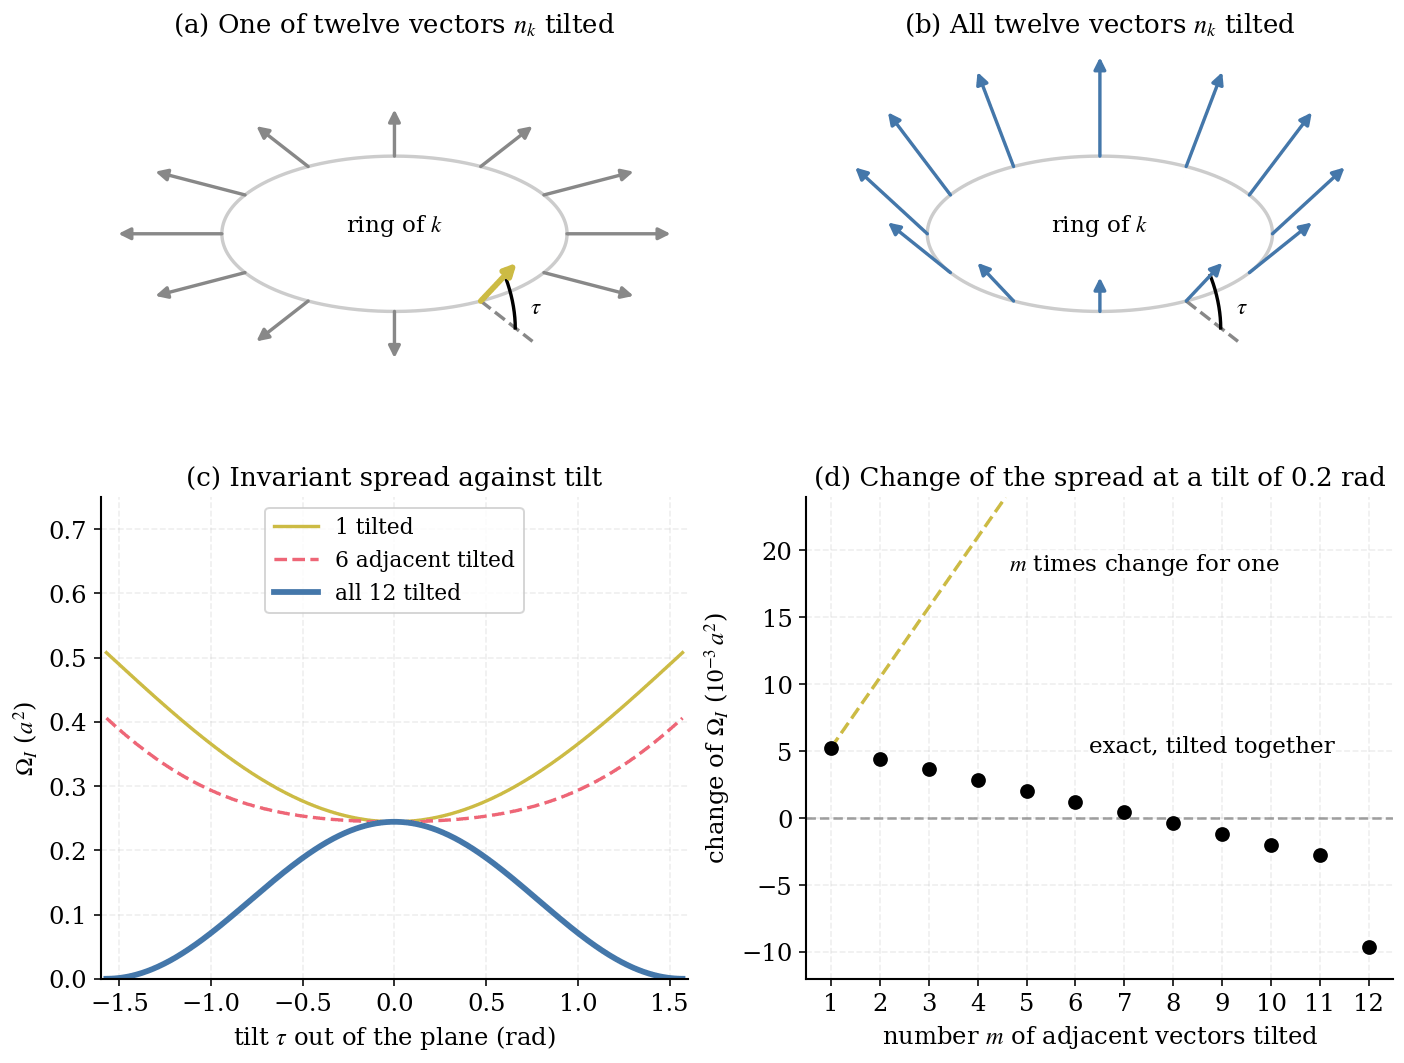

Start at the top left, with the grey arrows. We have a model crystal in one dimension, with two point-like orbitals on every lattice site, and we want to build one localized orbital per cell. At each of twelve wavevectors $k$ we must therefore pick one state out of two. Such a choice can be drawn as a unit vector $n_k$, an arrow in an abstract space, just as for a spin one-half. Here the arrows lie in a plane and turn by 30° from each $k$ to the next, once around the ring.

What makes a choice good? Neighbouring arrows should agree. Each link between neighbours costs an amount proportional to one minus the cosine of the angle between them. The sum over links is $\Omega_I$, the part of the orbital's mean-square width that no choice of phases can remove. If you know magnets, this is the energy of a ferromagnetic ring.

Now the yellow arrow. I lift it out of the plane by an angle $\tau$ and hold the other eleven still. Follow the yellow curve in panel (c): it rises on both sides of zero. Lifting this arrow moves it away from both neighbours, and by symmetry the same holds for any other arrow on the ring. Each state is the best one available, given its neighbours.

Panel (b) adds one thing: everybody lifts together. Go back to panel (c) and find the blue curve. It touches the yellow one at zero tilt, also with zero slope, but it bends the other way. Follow it out to a quarter turn, at either edge. All arrows are now parallel, straight up at the right edge and straight down at the left. The same state is chosen at every $k$, and you can read off what is left of the spread.

So the flat arrangement is a minimum for every single arrow and a maximum along this common motion. How many arrows must move together before it pays? That is panel (d), at a fixed small tilt of 0.2 rad.

The yellow dashed line is what you would get if the costs of single tilts simply added up. The black dots leave it at once, at $m=2$. Two adjacent arrows lifted together share a link, and that link gets cheaper, because both its ends lean towards the same pole. Only the two links at the border of the lifted group get dearer.

We can read both prices from the dots. The first dot has two borders and no inner link, so the borders together cost about 5.2, in the units of the axis. From the first dot to the eleventh the change falls by about 8 in ten steps, and each step adds one inner link. An inner link therefore earns about 0.8. To pay for the borders we need $5.2/0.8 = 6.5$ inner links, which in practice means seven. Find the first dot below the grey line and count: a group of $m$ adjacent arrows has $m-1$ inner links.

Now look at the last step, from eleven to twelve. Why does the row of dots suddenly break? When the last arrow joins, the group closes on itself. Both borders vanish, and their two links become inner links. Twelve inner links at 0.8 each, with nothing to pay: work out the product and compare it with the last dot.

This matters for anyone who optimizes by improving one $k$ at a time. Started exactly on the flat ring, such a procedure stays there, since no single move helps. Give all the arrows a slight common lift, though, and the situation changes. The in-plane parts of an arrow's two neighbours point 30° to either side and partly cancel when added, while their upward parts add in full. The sum of the neighbours is thus steeper than the arrow itself, and the next single update lifts that arrow further. Even one lifted arrow can start the descent, if its neighbours are updated before it: they lean after it, and the lift spreads round the ring and grows.

In the language of second derivatives, the yellow curve tests a diagonal element of the matrix, and the blue curve tests a direction in which the off-diagonal elements count as well. All the diagonal elements can be positive while the matrix still has a negative eigenvalue.